\section{Premises and result}

A floating p-type buffer in a nitride transistor stack is treated as one conducting node with potential $\varphi$, measured from the grounded source. Constant capacitances $C_D$, $C_S$ and $C_B$ couple it to the drain, the source and the grounded silicon substrate. Write
\begin{equation}
C_\Sigma=C_D+C_S+C_B,\qquad a=\frac{C_D}{C_\Sigma}.
\end{equation}
The node starts uncharged with all terminals at zero. The drain voltage $v$ rises from zero to $V$ and then returns to zero. The junction between the p-type node and the n-type source blocks for $\varphi<V_f$ and holds $\varphi=V_f>0$ once it conducts. Leakage is left out.

The free charge on the node is
\begin{equation}
Q=C_D(\varphi-v)+C_S\varphi+C_B\varphi=C_\Sigma\varphi-C_Dv .
\end{equation}
While the junction blocks, $Q=0$ and $\varphi=av$. If $aV\le V_f$, no charge has passed and the node returns to zero. If $aV>V_f$, the junction conducts, and at the top of the rise $Q=C_\Sigma V_f-C_DV$. This charge is negative. As the drain falls, the junction blocks and $Q$ is kept, so that the node falls by $aV$. Both cases are contained in
\begin{equation}
\varphi_f=-\max(0,\;aV-V_f).
\end{equation}

The drain junction stays blocked throughout. Its forward voltage $\varphi-v$ is $-(1-a)v$ before clamping, $V_f-v$ during clamping, where $v\ge V_f/a>V_f$, and $V_f-aV-(1-a)v$ during the fall. None of these is positive.

A second identical pulse starts at $V_f-aV$ and brings the node to $V_f$ just as the drain reaches $V$. It therefore adds no charge, and the first pulse already sets the repeated state.

\section{Dimensional analysis}

The six quantities $\varphi_f,V,V_f,C_D,C_S,C_B$ contain two independent dimensions, voltage and capacitance. Four dimensionless groups follow: $\varphi_f/V_f$, $V/V_f$, $C_S/C_D$ and $C_B/C_D$. The charge balance reduces the last three to a single variable:
\begin{equation}
\frac{\varphi_f}{V_f}=-\max(0,\;x-1),\qquad x=\frac{C_DV}{C_\Sigma V_f}.
\end{equation}
The crossover is $x=1$. For $x>1$,
\begin{equation}
|\varphi_f|=aV\left(1-\frac1x\right),
\end{equation}
so the large-$x$ limit is the plain capacitive divider $aV$, and the clamp supplies the relative correction $-1/x$.

In terms of the drain voltage, the crossover lies at $V_{\rm on}=V_f/a$. Above it, $|\varphi_f|=a(V-V_{\rm on})$. In terms of the clamp voltage, $V_f\to0$ gives the full divider value, and $V_f\ge aV$ gives no stored charge.

\section{Regimes of the three capacitances}

Let $C_0=C_S+C_B$. Expanding $a=C_D/(C_D+C_0)$ gives
\begin{equation}
a=\frac{C_D}{C_0}\left(1-\frac{C_D}{C_0}+\cdots\right)\quad(C_D\ll C_0),\qquad
a=1-\frac{C_0}{C_D}+\cdots\quad(C_D\gg C_0).
\end{equation}
The two leading forms meet at $C_D=C_0$, where $a=1/2$. For $V>V_f$ the clamp is reached when
\begin{equation}
C_D>\frac{V_f\,C_0}{V-V_f}.
\end{equation}

For the substrate capacitance, let $K=C_D+C_S$. Then
\begin{equation}
a=\frac{C_D}{K}\left(1-\frac{C_B}{K}+\cdots\right)\quad(C_B\ll K),\qquad
a=\frac{C_D}{C_B}\left(1-\frac{K}{C_B}+\cdots\right)\quad(C_B\gg K).
\end{equation}
The crossover is $C_B=K$. A large $C_B$ lowers the swing as $1/C_B$ and finally prevents clamping. The negative potential vanishes for
\begin{equation}
C_B\ge C_D\left(\frac{V}{V_f}-1\right)-C_S .
\end{equation}
The divider depends on $C_S$ and $C_B$ through their sum. The same expansions and boundary therefore hold for $C_S$ after the two symbols are exchanged.

\section{Thin buffer on conducting silicon}

Take a plate model. The node has area $A$. An insulating layer of thickness $d$ separates it from the channel above, and one of thickness $t$ separates it from the silicon below. Both layers have permittivity $\varepsilon$, and edge fields are left out. A share $f$ of the node faces channel connected to the drain, and the rest faces channel connected to the source. The length of the gate strip is set to zero. Then
\begin{equation}
C_D=\frac{\varepsilon fA}{d},\qquad C_S=\frac{\varepsilon(1-f)A}{d},\qquad C_B=\frac{\varepsilon A}{t},
\end{equation}
and
\begin{equation}
a=\frac{f\,t}{d+t}.
\end{equation}
Area and permittivity cancel. Since $C_B/(C_D+C_S)=d/t$, dominant substrate capacitance means $t\ll d$. The thin and thick limits are
\begin{equation}
a=\frac{ft}{d}\left(1-\frac td+\cdots\right)\quad(t\ll d),\qquad
a=f\left(1-\frac dt+\cdots\right)\quad(t\gg d).
\end{equation}
Setting $aV=V_f$ gives the thickness at which clamping begins, for $fV>V_f$:
\begin{equation}
t_{\rm on}=\frac{d\,V_f}{fV-V_f}.
\end{equation}
Equivalently, at fixed $t$ the effect disappears for $d\ge t(fV/V_f-1)$.

An error in $a$ is magnified in $\varphi_f$, because $V_f$ is subtracted from $aV$. As long as the clamp is reached,
\begin{equation}
\frac{\delta|\varphi_f|}{|\varphi_f|}=\frac{x}{x-1}\,\frac{\delta a}{a}.
\end{equation}
Close to $x=1$, the thin-layer form of $a$ thus needs its correction term even when $t/d$ is small.

\section{From node potential to on-resistance}

After the pulse, both ends of the channel are at zero and the node is at $\varphi_f$. With fixed surface charge, the channel sheet density changes from $n_0$ to $n_0-\varepsilon|\varphi_f|/(qd)$, where $q$ is the elementary charge. Define
\begin{equation}
V_p=\frac{qn_0d}{\varepsilon},\qquad \rho=\frac{|\varphi_f|}{V_p}.
\end{equation}
At constant mobility the resistance of the access regions obeys
\begin{equation}
\frac{R}{R_0}=\frac1{1-\rho}=1+\rho+\rho^2+\cdots .
\end{equation}
For $t\ll d$ and $x\gg1$, the leading loss is
\begin{equation}
\rho\simeq\frac{\varepsilon fVt}{qn_0d^2}.
\end{equation}
One factor $1/d$ comes from the drain coupling and the other from the back-gating of the channel.

A constant $C_D$ requires the drain-side channel to remain populated at the top of the pulse, hence $V-V_f<V_p$. This premise bounds the resistance increase. Inserting $V<V_p+V_f$ for a clamped pulse gives
\begin{equation}
aV-V_f<aV_p-(1-a)V_f<aV_p ,
\end{equation}
so that
\begin{equation}
\rho<a,\qquad \frac{R}{R_0}-1<\frac{a}{1-a}=\frac{ft}{d+(1-f)t}.
\end{equation}
The bound contains neither the drain voltage nor the clamp voltage. In the thin limit it becomes $ft/d$.

\section{Ramp rate and the rounded crossover}

A sharp clamp can be replaced by the forward law $I=I_0e^{\varphi/U}$ with $U=k_BT/q$. Let the drain rise at constant rate $r$, with $C_Dr>I_0$, and then fall so fast that no junction charge passes. During the rise,
\begin{equation}
C_\Sigma\frac{d\varphi}{dt'}=C_Dr-I_0e^{\varphi/U},
\end{equation}
where $t'$ is time. The steady value defines the clamp voltage,
\begin{equation}
V_f=U\ln\frac{C_Dr}{I_0}.
\end{equation}
A tenfold faster rise thus adds $U\ln10$ to $V_f$ and, well above the crossover, makes $\varphi_f$ less negative by the same amount.

With $y=e^{-\varphi/U}$ and $v=rt'$, the equation becomes linear:
\begin{equation}
\frac{dy}{dv}=-\frac aU\left(y-e^{-V_f/U}\right),\qquad y(0)=1 .
\end{equation}
Solving it up to $v=V$ and subtracting $aV$ for the fall gives
\begin{equation}
\varphi_f=-U\ln\left[1+e^{-V_f/U}\left(e^{aV/U}-1\right)\right].
\end{equation}
For $aV-V_f\gg U$ the leading correction to $V_f-aV$ is
\begin{equation}
-U\left(1-e^{-V_f/U}\right)e^{-(aV-V_f)/U}.
\end{equation}
For $V_f-aV\gg U$ the node keeps the small potential $-Ue^{-V_f/U}(e^{aV/U}-1)$. The corner is rounded over a drain-voltage scale $U/a$.

\section{Finite doping of the silicon}

Let the silicon be n-type with fully ionised donor density $N$ and permittivity $\varepsilon_{\rm Si}$. The negative node depletes its surface. Assume that no inversion layer forms and that the silicon carries no voltage drop in the clamped state. If $u$ is the voltage magnitude across the lower insulating layer, the depletion charge per area is $\varepsilon u/t=qNw$, with depletion width $w$. Poisson's equation gives the silicon drop
\begin{equation}
\psi=\frac{qNw^2}{2\varepsilon_{\rm Si}}=ku^2,\qquad
k=\frac{\varepsilon^2}{2\varepsilon_{\rm Si}qNt^2}.
\end{equation}
Let $p=aV-V_f$ be the magnitude for an equipotential substrate, and let $s=t/(d+t)$. Conservation of the node charge then requires
\begin{equation}
u+sku^2=p,\qquad |\varphi_f|=u+ku^2=p+(1-s)ku^2 .
\end{equation}
For $kp\ll1$ the node is deeper by $(1-s)kp^2$. The expansion parameter $kp$ reaches one at the doping
\begin{equation}
N_\times=\frac{\varepsilon^2p}{2\varepsilon_{\rm Si}qt^2}.
\end{equation}
Doping well above $N_\times$ is the conducting-substrate regime.

\section{Numbers for a model stack}

The model stack has $d=$ 2000 nm, $t=$ 200 nm and a drain share $f=$ 0.75. The drain pulse is 150 V at 300 K. Assumed parameters are a clamp voltage of 3 V, a relative permittivity of 9 for the insulating layers, and a channel density of 8 × 10¹² cm$^{-2}$.

The substrate capacitance exceeds the sum of the other two by a factor of 10. The divider is $a=$ 0.0682, against 0.0750 from the leading thin-layer term and 0.0675 with its first correction. Clamping begins at a drain voltage of 44 V or, for the given pulse, at a thickness of 54.8 nm. After the pulse the node lies at −7.23 V. The leading thin-layer term alone would give −8.25 V.

The channel loses 1.80 × 10¹¹ cm$^{-2}$, and the access resistance rises by 2.30 \%. The bound $a/(1-a)$ is 7.32 \%. Its premise is met, since $V_p=$ 322 V exceeds $V-V_f$.

The thickness dependence, with all other inputs unchanged, is as follows.

\begin{center}
\begin{tabular}{cccc}
$t$ (nm) & $a$ & $V_{\rm on}$ (V) & $\varphi_f$ (V)\\ \hline
50 & 0.0183 & 164 & 0\\
100 & 0.0357 & 84 & −2.36\\
200 & 0.0682 & 44 & −7.23\\
400 & 0.125 & 24 & −15.8
\end{tabular}
\end{center}

The thinnest layer lies below $t_{\rm on}$ and stores no charge.

How far can the thin-layer forms of $a$ be trusted as the lower insulating layer thickens? The plot shows $\varphi_f$ against $t$ from the full divider, from the leading thin-layer term and from that term with its first correction, with $d=$ 2000 nm, $f=$ 0.75, $V=$ 150 V and $V_f=$ 3 V held fixed. All three curves leave zero close to $t_{\rm on}=$ 54.8 nm; beyond it the leading term makes the node increasingly too negative, while the corrected form stays closer to the full result and errs to the other side.

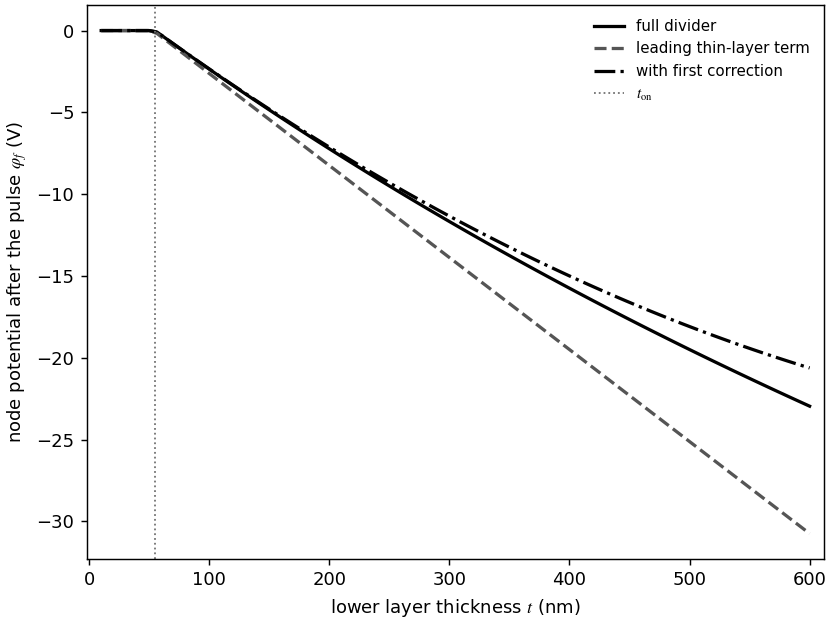

For the exponential junction, $U/a$ is 0.379 V, and at $aV=V_f$ the node ends at −17.9 mV instead of zero. A tenfold faster rise shifts the clamp by 59.5 mV.

For the silicon, take the compiled static dielectric constant 11.7 (Ioffe Institute, 300 K) and an assumed donor density of 10¹⁸ cm$^{-3}$. Here $kp=$ 0.0346, and the leading correction deepens the node by 0.227 V. The full quadratic gives 0.226 V. The crossover doping is 3.46 × 10¹⁶ cm$^{-3}$, so the assumed substrate lies on the conducting side.